## Germanium condensation on a silicon-on-insulator film

A SiGe layer lies on a thin silicon film, which rests on a buried oxide. Oxidation from the top turns silicon into SiO₂ and leaves the germanium in the shrinking semiconductor. Counting atoms gives the composition of the remaining film as a function of its thickness.

### Conventions and premises

The SiGe layer has thickness $t_A$ and uniform germanium fraction $x_A$, with $0<x_A<1$. The silicon film below it has thickness $t_B$ and contains no germanium. Both lie above the buried oxide and are counted as one reservoir. The fraction $x$ is the number of germanium atoms divided by the number of all semiconductor atoms. The symbol $t$ denotes the thickness of semiconductor between the growing oxide and the buried oxide. The subscripts $i$ and $f$ mark the states before and after oxidation.

The derivation uses four premises.

1. **Complete rejection.** Oxidation removes silicon atoms from the semiconductor and no germanium atoms.
2. **Closed reservoir.** No semiconductor atom crosses the buried oxide, leaves as vapour or moves sideways out of the area considered. This area is constant.
3. **Constant atomic density.** The semiconductor contains $n$ atoms per unit volume, with the same $n$ for silicon, germanium and every SiGe composition.
4. **Complete mixing.** In the final state the germanium fraction does not depend on depth.

### The initial reservoir

Let $z$ be the depth below the initial top surface. The initial profile is $x(z)=x_A$ for $0<z<t_A$ and $x(z)=0$ for $t_A<z<t_A+t_B$. By premise 3, the number of germanium atoms per unit area is

$$
G=n\int_0^{t_A+t_B}x(z)\,dz=n\,x_A t_A .
$$

The number of all semiconductor atoms per unit area is

$$
N_i=n\,t_i,\qquad t_i=t_A+t_B .
$$

The initial fraction of the whole reservoir is therefore

$$
x_i=\frac{G}{N_i}=\frac{x_A t_A}{t_A+t_B}. \tag{1}
$$

This is the depth average of the initial profile. Interdiffusion of the two layers moves atoms within the reservoir but changes neither $G$ nor $N_i$. Because the atomic density is the same for all compositions, it also leaves $t_i$ unchanged. The unmixed stack and a uniform film with fraction $x_i$ and thickness $t_i$ are thus equivalent starting points for the count.

### The condensation rule

Let oxidation remove $S$ silicon atoms per unit area. Premises 1 and 2 give the final numbers

$$
G_f=G,\qquad N_f=N_i-S .
$$

Premise 3 converts the second number into a thickness, $N_f=n\,t_f$, so that

$$
S=n\,(t_i-t_f). \tag{2}
$$

By premise 4, the fraction at every depth of the final film equals the ratio of the total numbers:

$$
x_f=\frac{G_f}{N_f}=\frac{n\,x_i t_i}{n\,t_f}.
$$

The density cancels, and the condensation rule follows:

$$
\boxed{\,x_f=\frac{x_i t_i}{t_f}=\frac{x_A t_A}{t_f}\,} \tag{3}
$$

The two forms agree because equation (1) gives $x_i t_i=x_A t_A$. The fraction $x_i$ belongs with the thickness $t_i$ of the whole reservoir, and $x_A$ belongs with $t_A$. Combining $x_A$ with $t_i$ would multiply the germanium content by $t_i/t_A=1+t_B/t_A$.

Without premise 4, the same count still gives the depth average of the final fraction. Complete mixing turns this average into the local composition.

### Differential form and thickness control

The rule can also be followed through the oxidation. At an intermediate stage let $x=G/N$ be the average fraction, with $G$ constant and $N=nt$. Differentiation gives

$$
dx=-\frac{G}{N^2}\,dN=-x\,\frac{dN}{N}=-x\,\frac{dt}{t}. \tag{4}
$$

Separating the variables and integrating from the initial to the final state gives

$$
\int_{x_i}^{x_f}\frac{dx}{x}=-\int_{t_i}^{t_f}\frac{dt}{t}
\quad\Longrightarrow\quad
\ln\frac{x_f}{x_i}=\ln\frac{t_i}{t_f},
$$

which is equation (3) again.

Equation (4) also determines how sensitive the composition is to the stopping point. Let $u=t_i-t$ be the thickness removed. Since $du=-dt$ and $t=x_i t_i/x$,

$$
\frac{dx}{du}=\frac{x}{t}=\frac{x^2}{x_i t_i}. \tag{5}
$$

The composition gained per unit of removed thickness grows as the square of the composition already reached. A given small thickness error therefore produces a larger composition error late in the process than early in it.

### Full condensation

The number of silicon atoms left per unit area is

$$
N-G=n\,(t-x_i t_i).
$$

This number cannot be negative, so equation (3) applies for $x_i t_i\le t_f\le t_i$. At the lower limit no silicon remains and $x_f=1$. The thickness of the germanium layer is

$$
\boxed{\,t_{\mathrm{Ge}}=x_i t_i=x_A t_A\,} \tag{6}
$$

The silicon film thickness $t_B$ drops out of this result. It does enter the thickness that must be removed to reach full condensation:

$$
t_i-t_{\mathrm{Ge}}=(1-x_A)\,t_A+t_B. \tag{7}
$$

The first term is the silicon content of the SiGe layer, and the second is that of the film below it.

### Oxide thickness as a measure of progress

Suppose that no top oxide is present at the start, that every removed silicon atom becomes part of one SiO₂ formula unit in the top oxide, and that none of this oxide is lost. Let $r$ be the volume per SiO₂ formula unit divided by the volume $1/n$ per semiconductor atom. The value of $r$ is an assumed parameter of the model. With the area fixed, the oxide thickness is the number $S$ times the volume $r/n$. Equation (2) then gives

$$
t_{\mathrm{ox}}=S\,\frac{r}{n}=r\,(t_i-t_f). \tag{8}
$$

Solving for $t_f$ and inserting it into equation (3) gives

$$
x_f=\frac{x_i t_i}{t_i-t_{\mathrm{ox}}/r}. \tag{9}
$$

The oxide thickness thus fixes the composition once the initial reservoir and $r$ are specified.

### What the constant-density premise contributes

To isolate the role of premise 3, replace it by a volume per atom that is linear in composition,

$$
\Omega(x)=\Omega_{\mathrm{Si}}(1+\eta x),\qquad \eta>0,
$$

where $\Omega_{\mathrm{Si}}$ is the volume per atom in silicon and $\eta$ is an assumed parameter. The other premises remain. For $N$ atoms per unit area, of which $G$ are germanium, the thickness of a uniform film is

$$
t=N\,\Omega(G/N)=\Omega_{\mathrm{Si}}(N+\eta G).
$$

Define the length $\ell=\Omega_{\mathrm{Si}}G$. The initial SiGe layer contains $t_A/\Omega(x_A)$ atoms per unit area, of which the fraction $x_A$ is germanium. Hence

$$
\ell=\frac{x_A t_A}{1+\eta x_A}.
$$

In the final film $N_f=t_f/\Omega_{\mathrm{Si}}-\eta G$, so that

$$
x_f^{(\eta)}=\frac{G}{N_f}=\frac{\ell}{t_f-\eta\ell}
=\frac{x_A t_A}{t_f-\eta x_A(t_A-t_f)}. \tag{10}
$$

The last form follows on multiplying numerator and denominator by $1+\eta x_A$. For $t_f<t_A$ its denominator is smaller than $t_f$, so the composition exceeds that of equation (3) at the same thickness. Setting $x_f^{(\eta)}=1$ gives the fully condensed thickness

$$
t_{\mathrm{Ge}}^{(\eta)}=(1+\eta)\,\ell
=x_A t_A\,\frac{1+\eta}{1+\eta x_A}. \tag{11}
$$

For $\eta>0$ and $x_A<1$ this is larger than $x_A t_A$. Both expressions reduce to the condensation rule as $\eta\to0$.

### Numerical illustration

Consider a model stack with a SiGe layer of thickness 40 nm and germanium fraction 0.25 on a silicon film of thickness 10 nm. The reservoir has total thickness 50 nm, and equation (1) gives its average fraction as 0.200. Oxidation is to stop at a semiconductor thickness of 16 nm. The assumed oxide volume ratio is $r=$ 2.25.

Equations (3), (6) and (8) give the following states at constant atomic density.

| State | Semiconductor thickness (nm) | Average Ge fraction | Top oxide thickness (nm) |
|---|---:|---:|---:|
| Before oxidation | 50 | 0.200 | 0 |
| Chosen stopping point | 16 | 0.625 | 76.5 |
| Full condensation | 10 | 1 | 90 |

At the chosen stopping point, equation (5) gives a composition change of 0.0391 per nanometre of removed semiconductor. At full condensation the corresponding limiting slope is 0.100 per nanometre.

The germanium fraction climbs ever more steeply as the film thins: removing the first 34 nm raises it from 0.200 to 0.625, and the last 6 nm take it from there to 1. The curve shows equation (3) followed through the oxidation, as average fraction against remaining semiconductor thickness, for the model stack with $t_A=$ 40 nm, $x_A=$ 0.25 and $t_B=$ 10 nm.

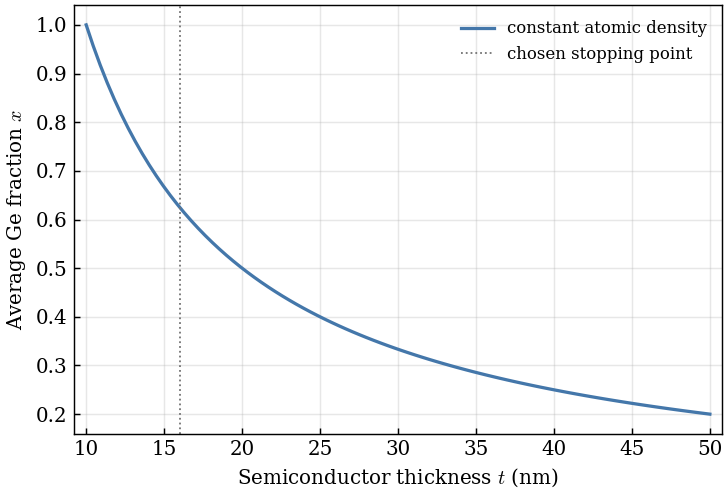

The volume correction can be evaluated for the same stack with an assumed $\eta=$ 0.1. At the same final thickness, equation (10) gives a germanium fraction of 0.649 instead of 0.625. Equation (11) gives a fully condensed layer of 10.7 nm instead of 10 nm. At constant atomic density, oxidation continued to full condensation would therefore leave a germanium layer 10 nm thick, equal to the product of the SiGe layer's initial thickness and germanium fraction.